\section*{Premises and conventions}

I want the small-signal capacitance of a metal--oxide--semiconductor stack on a p-type substrate as a closed function of gate voltage. The surface potential is to be eliminated, so that the result contains the gate voltage, the doping and the two dielectric layers.

The coordinate $x$ runs from the gate into the substrate. The oxide fills $-t<x<0$ and the semiconductor fills $x>0$. All charges and capacitances are per unit area, $q>0$ is the elementary charge, and $\varepsilon_{\rm ox}$ and $\varepsilon_s$ are absolute permittivities. The oxide capacitance is $C_{\rm ox}=\varepsilon_{\rm ox}/t$. The electrostatic potential $\phi(x)$ is zero in the neutral bulk, and $\psi_s=\phi(0)$ is the band bending, positive when the bands bend downward towards the oxide. The gate voltage $V_G$ is measured against the substrate.

My premises are these.

\begin{enumerate}
\item The stack is planar and laterally uniform. Both dielectrics are linear, no current flows through the oxide, and the metal gate has no internal voltage drop.
\item Oxide charge, interface charge and interface dipoles do not change with gate voltage.
\item The acceptors have uniform density $N_A$ and are all ionised. The substrate is thicker than the depletion layer.
\item Depletion approximation: holes are absent for $0<x<W$, and the material is neutral for $x>W$. Electrons carry no charge.
\item The voltage signal is slow enough for holes to follow it at the edge $x=W$.
\end{enumerate}

The capacitance is the derivative of the gate charge,
\begin{equation}
C=\frac{dQ_G}{dV_G}.
\label{def}
\end{equation}

\section*{Removing the fixed charges and the work functions}

I first show that work functions, dipoles and fixed charges enter through one constant voltage. Let $q\Phi_{ms}$ be the gate work function minus the substrate work function. The applied voltage separates the two Fermi levels by $qV_G$. The difference of the local vacuum levels then corresponds to an electrostatic potential drop $V_G-\Phi_{ms}$ from gate to neutral bulk. This drop is the sum of three parts: the drop $V_{\rm ox}$ across the oxide, the band bending $\psi_s$, and the total step $\Delta$ at the dipole layers, counted positive when the gate side is higher. Hence
\begin{equation}
V_G=\Phi_{ms}+\Delta+V_{\rm ox}+\psi_s .
\label{loop}
\end{equation}

Let the oxide contain a fixed charge density $\rho(x)$, and let its interface with the semiconductor carry a fixed sheet charge $Q_f$. I write $D_s$ for the electric displacement just inside the semiconductor. Gauss's law, applied between a point $x$ in the oxide and the semiconductor surface, gives
\begin{equation}
D(x)=D_s-Q_f-\int_x^0\rho(x')\,dx' .
\end{equation}
The oxide drop is the integral of $D/\varepsilon_{\rm ox}$ over the oxide. In the double integral I exchange the order of integration: a charge at $x'$ contributes for all $x$ between $-t$ and $x'$, a length $x'+t$. Therefore
\begin{equation}
V_{\rm ox}=\frac{D_s-Q_f}{C_{\rm ox}}
-\frac1{\varepsilon_{\rm ox}}\int_{-t}^{0}(x'+t)\rho(x')\,dx' .
\label{vox}
\end{equation}

Flat band means $\psi_s=0$ and $D_s=0$. Putting these into \eqref{loop} and \eqref{vox} defines
\begin{equation}
V_{FB}=\Phi_{ms}+\Delta-\frac{Q_f}{C_{\rm ox}}
-\frac1{\varepsilon_{\rm ox}}\int_{-t}^{0}(x'+t)\rho(x')\,dx' .
\end{equation}
By premise 2 this is independent of bias. I subtract it from \eqref{loop} and abbreviate $V=V_G-V_{FB}$:
\begin{equation}
V=\psi_s+\frac{D_s}{C_{\rm ox}} .
\label{balance}
\end{equation}

The gate charge follows from the same law. The field vanishes inside the metal, so $Q_G=D(-t)$, which differs from $D_s$ by fixed charges. Consequently $dQ_G=dD_s$, and since $V_{FB}$ is constant, $dV_G=dV$. Definition \eqref{def} becomes
\begin{equation}
C=\frac{dD_s}{dV} .
\label{cds}
\end{equation}
I now need $D_s$ and $\psi_s$ from the semiconductor alone.

\section*{The depletion layer}

For $0<x<W$ the charge density is $-qN_A$. Poisson's equation reads
\begin{equation}
\frac{d^2\phi}{dx^2}=\frac{qN_A}{\varepsilon_s} .
\end{equation}
The neutral bulk has constant potential, set to zero, and no field. There is no sheet charge at $x=W$, so potential and field are continuous there. The boundary conditions are thus $\phi(W)=0$ and $\phi'(W)=0$. Integrating twice from $W$ towards the surface gives
\begin{equation}
\phi(x)=\frac{qN_A}{2\varepsilon_s}(W-x)^2 .
\label{parabola}
\end{equation}
The surface values follow from \eqref{parabola} and from $D=-\varepsilon_s\phi'$:
\begin{equation}
\psi_s=\frac{qN_AW^2}{2\varepsilon_s},\qquad D_s=qN_AW .
\label{surface}
\end{equation}
The second relation says that the displacement entering the semiconductor ends on the ionised acceptors. Both quantities are positive, so the layer exists on the side $V>0$ of flat band.

\section*{Solving for the width}

Inserting \eqref{surface} into \eqref{balance} gives a quadratic equation for $W$:
\begin{equation}
V=\frac{qN_AW^2}{2\varepsilon_s}+\frac{qN_AW}{C_{\rm ox}} .
\label{quad}
\end{equation}
It becomes transparent when I measure the width in units of the semiconductor thickness that has the capacitance $C_{\rm ox}$, and the voltage in a matching unit:
\begin{equation}
w=\frac{C_{\rm ox}W}{\varepsilon_s},\qquad
V_0=\frac{q\varepsilon_sN_A}{2C_{\rm ox}^2} .
\label{units}
\end{equation}
The first term of \eqref{quad} is then $V_0w^2$ and the second is $2V_0w$. Dividing by $V_0$ and adding 1 completes the square:
\begin{equation}
(1+w)^2=1+\frac{V}{V_0} .
\label{square}
\end{equation}
A width cannot be negative, so $1+w\ge1$ and I take the positive root:
\begin{equation}
W=\frac{\varepsilon_s}{C_{\rm ox}}
\left(\sqrt{1+\frac{V}{V_0}}-1\right).
\label{width}
\end{equation}
This vanishes at $V=0$ and grows with $V$.

\section*{The capacitance}

A change $dW$ of the width changes the surface displacement by $dD_s=qN_A\,dW$. The voltage change follows by differentiating \eqref{quad}:
\begin{equation}
dV=qN_A\left(\frac{W}{\varepsilon_s}+\frac1{C_{\rm ox}}\right)dW .
\end{equation}
The ratio required by \eqref{cds} is therefore
\begin{equation}
\frac1C=\frac1{C_{\rm ox}}+\frac{W}{\varepsilon_s} .
\label{series}
\end{equation}
This is a series connection of the oxide with a parallel-plate capacitor of thickness $W$. The reason can be read off the displacement $D(x)=qN_A(W-x)$: its increment $qN_A\,dW$ is the same at every point of the depletion layer. The signal charge in the semiconductor sits at the edge $x=W$, although the static charge is spread over the whole layer.

In the units of \eqref{units} the right side of \eqref{series} is $(1+w)/C_{\rm ox}$. Equation \eqref{square} supplies $1+w$, and I obtain the closed curve
\begin{equation}
C=\frac{C_{\rm ox}}{\sqrt{1+\dfrac{2C_{\rm ox}^2\,(V_G-V_{FB})}{q\varepsilon_sN_A}}} .
\label{result}
\end{equation}

As a second route I can start from the charge. Equation \eqref{width} gives
\begin{equation}
D_s=\frac{q\varepsilon_sN_A}{C_{\rm ox}}\left(\sqrt{1+\frac V{V_0}}-1\right).
\end{equation}
Its derivative has the prefactor $q\varepsilon_sN_A/(2C_{\rm ox}V_0)$, which equals $C_{\rm ox}$ by the definition of $V_0$. This returns \eqref{result} without use of the series picture.

\section*{Reading the curve}

Squaring and inverting \eqref{result} gives a straight line:
\begin{equation}
\frac1{C^2}=\frac1{C_{\rm ox}^2}+\frac{2\,(V_G-V_{FB})}{q\varepsilon_sN_A} .
\label{line}
\end{equation}
The oxide sets the intercept at flat band. The slope contains the doping and the semiconductor permittivity but not the oxide thickness. A known $\varepsilon_s$ thus turns the slope into a doping density:
\begin{equation}
N_A=\frac{2}{q\varepsilon_s}\left[\frac{d(1/C^2)}{dV_G}\right]^{-1}.
\end{equation}
Fixed oxide charge shifts the line along the voltage axis through $V_{FB}$ and leaves the slope unchanged.

The same variables show how the voltage is shared. From \eqref{surface} and \eqref{units},
\begin{equation}
\psi_s=V_0w^2=V_0\left(\frac{C_{\rm ox}}{C}-1\right)^2 ,
\label{psi}
\end{equation}
while the bias-dependent part of the oxide drop is $2V_0w$. At $V=3V_0$ I find $w=1$: the capacitance is $C_{\rm ox}/2$, and the oxide takes twice as much voltage as the semiconductor. The two shares become equal at $w=2$, that is at $V=8V_0$, where $C=C_{\rm ox}/3$.

For an additional small voltage the division is different, because it follows the series capacitances:
\begin{equation}
\frac{d\psi_s}{dV}=\frac{w}{1+w}=1-\frac{C}{C_{\rm ox}} .
\end{equation}
At $w=1$ half of the increment falls in the semiconductor.

\section*{The lower end: holes near the depletion edge}

The sharp edge in premise 4 gives $C\to C_{\rm ox}$ at flat band, because $W\to0$. I test this end by letting the holes follow Boltzmann statistics. With $\theta=k_BT/q$ and a non-degenerate substrate, their density is $N_Ae^{-\phi/\theta}$, and Poisson's equation changes to
\begin{equation}
\frac{d^2\phi}{dx^2}=\frac{qN_A}{\varepsilon_s}\left(1-e^{-\phi/\theta}\right).
\end{equation}
I multiply by $d\phi/dx$ and integrate from the bulk, where $\phi$ and its derivative vanish. With $u=\psi_s/\theta>0$ the result at the surface is
\begin{equation}
D_s^2=2q\varepsilon_sN_A\,\theta\left(u-1+e^{-u}\right).
\label{first}
\end{equation}
I solve \eqref{first} for $\psi_s=\theta u$ and insert it into \eqref{balance}:
\begin{equation}
V-\theta\left(1-e^{-u}\right)=\frac{D_s^2}{2q\varepsilon_sN_A}+\frac{D_s}{C_{\rm ox}} .
\label{shift}
\end{equation}
The right side is the depletion relation \eqref{quad} with $qN_AW$ replaced by $D_s$. The hole tail therefore acts as a reduction of the voltage by an amount between zero and $\theta$.

Differentiating \eqref{first} gives the semiconductor capacitance
\begin{equation}
C_s=\frac{dD_s}{d\psi_s}=\frac{q\varepsilon_sN_A\left(1-e^{-u}\right)}{D_s},
\qquad \frac1C=\frac1{C_{\rm ox}}+\frac1{C_s} .
\label{cs}
\end{equation}
For $e^{-u}\ll1$ I drop the exponential in \eqref{shift} and \eqref{cs}. The algebra that led to \eqref{result} then applies with a displaced voltage:
\begin{equation}
C\simeq\frac{C_{\rm ox}}{\sqrt{1+(V-\theta)/V_0}} .
\label{tail}
\end{equation}
The slope of \eqref{line} survives, and its extrapolated intercept moves by one thermal voltage. The displacement has little effect on the capacitance when $\theta\ll V+V_0$.

At flat band the exponential cannot be dropped. For small $u$ the bracket in \eqref{first} tends to $u^2/2$, so $D_s\to u\sqrt{q\varepsilon_sN_A\theta}$, and \eqref{cs} gives
\begin{equation}
C_s\to\frac{\varepsilon_s}{L_D},\qquad
L_D=\sqrt{\frac{\varepsilon_s\theta}{qN_A}} .
\end{equation}
The flat-band capacitance with mobile holes is
\begin{equation}
C_{FB}=\frac{C_{\rm ox}}{1+C_{\rm ox}L_D/\varepsilon_s}
=\frac{C_{\rm ox}}{1+\sqrt{\theta/(2V_0)}} ,
\label{cfb}
\end{equation}
which lies below $C_{\rm ox}$. The point $V=0$ of \eqref{result} is thus the intercept of the depletion line, and I use the curve where $\psi_s\gg\theta$.

\section*{The upper end: electrons at the surface}

In equilibrium, with intrinsic density $n_i\ll N_A$ and Boltzmann statistics, the bulk electron density is $n_i^2/N_A$. At the surface it is raised by the band bending:
\begin{equation}
n_s=\frac{n_i^2}{N_A}\,e^{\psi_s/\theta} .
\end{equation}
I define the onset of inversion by $n_s=N_A$. Taking the logarithm gives
\begin{equation}
\psi_s=2\phi_F,\qquad \phi_F=\theta\ln\frac{N_A}{n_i} ,
\end{equation}
and therefore $n_s/N_A=e^{(\psi_s-2\phi_F)/\theta}$. This ratio compares the neglected electron charge density at the surface with the acceptor charge density. It grows by a factor $e$ for each $\theta$ of band bending and reaches one at the onset. Premise 4 thus requires $\psi_s$ to stay below $2\phi_F$ by several $\theta$.

The gate voltage that the depletion relation assigns to the onset follows from $w_m=\sqrt{2\phi_F/V_0}$:
\begin{equation}
V_{\rm inv}=V_0\left(w_m^2+2w_m\right)
=2\phi_F+2\sqrt{2\phi_FV_0} .
\label{vinv}
\end{equation}
The curve \eqref{result} belongs to the interval $0<V<V_{\rm inv}$, with the thermal margins at both ends that I have just derived.

\section*{Illustration: an Al$_2$O$_3$ film on p-GaAs}

I take an oxide of thickness 20 nm on GaAs with $N_A=$ 10¹⁷ cm$^{-3}$ at 300 K. The static relative permittivity of GaAs is 12.87 (compiled value, Rakita 2019). The film is a model Al$_2$O$_3$ layer with an assumed relative permittivity of 9. For the upper end I use an assumed intrinsic density of 2 × 10⁶ cm$^{-3}$. The capacitances and voltages below are those of this model stack.

The oxide capacitance is $C_{\rm ox}=$ 0.398 $\mu$F\,cm$^{-2}$, and \eqref{units} gives $V_0=$ 0.0575 V. I set the gate 1 V above flat band. Then $V/V_0=$ 17.4, and \eqref{result} yields
\begin{equation}
C=\frac{C_{\rm ox}}{\sqrt{1+V/V_0}} ,
\end{equation}
with the value 0.0929 $\mu$F\,cm$^{-2}$, or 0.233 of $C_{\rm ox}$. The depletion width from \eqref{width} is 94.0 nm, and the band bending from \eqref{psi} is 0.622 V. The remaining 0.378 V is the bias-dependent oxide drop.

Both ends can now be checked. The thermal voltage is 0.0259 V, so the band bending is 24.1 thermal voltages. Solving \eqref{balance} with the hole expression \eqref{first} at the same gate voltage gives a capacitance of 0.0941 $\mu$F\,cm$^{-2}$, which is 1.2\,\% above the depletion value. At flat band, by contrast, \eqref{cfb} gives 0.678 of $C_{\rm ox}$, where the depletion curve gives one.

The depletion curve starts well above the curve with mobile holes at flat band, crosses it at a small gate voltage and then runs close below it. Plotted is $C/C_{\rm ox}$ against $V=V_G-V_{FB}$ for the model stack, with the oxide thickness fixed at 20 nm, the doping at 10¹⁷ cm$^{-3}$ and the temperature at 300 K.

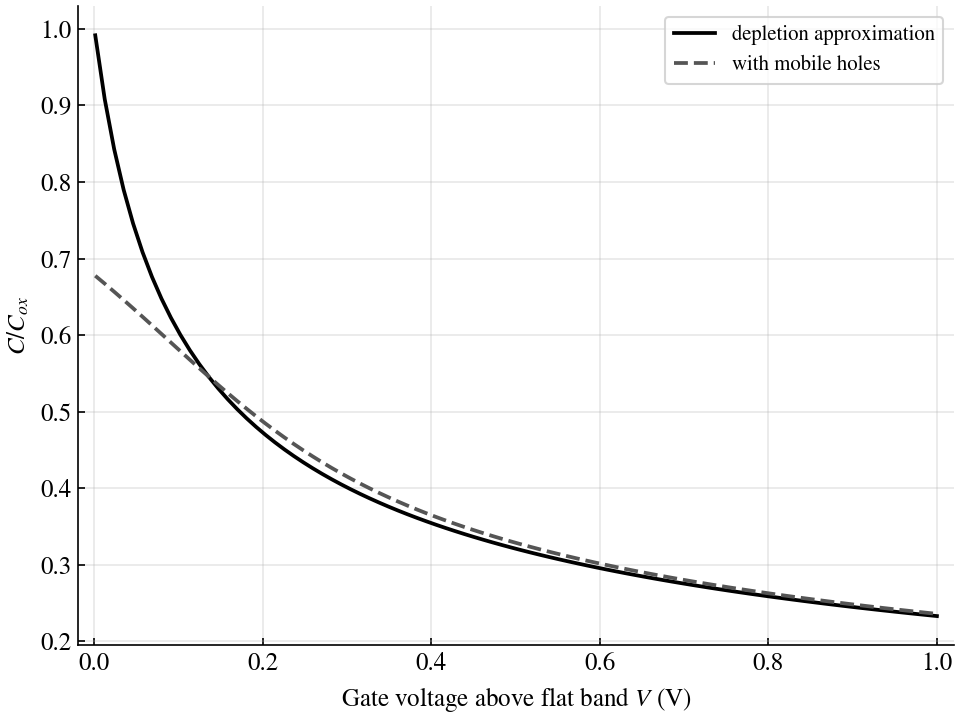

The onset of inversion lies at $2\phi_F=$ 1.27 V, which \eqref{vinv} places 1.82 V above flat band. At the chosen gate voltage the surface electron density is 1.1 × 10⁻¹¹ of $N_A$. The working point therefore lies inside the depletion interval, and the closed curve gives $C=$ 0.0929 $\mu$F\,cm$^{-2}$.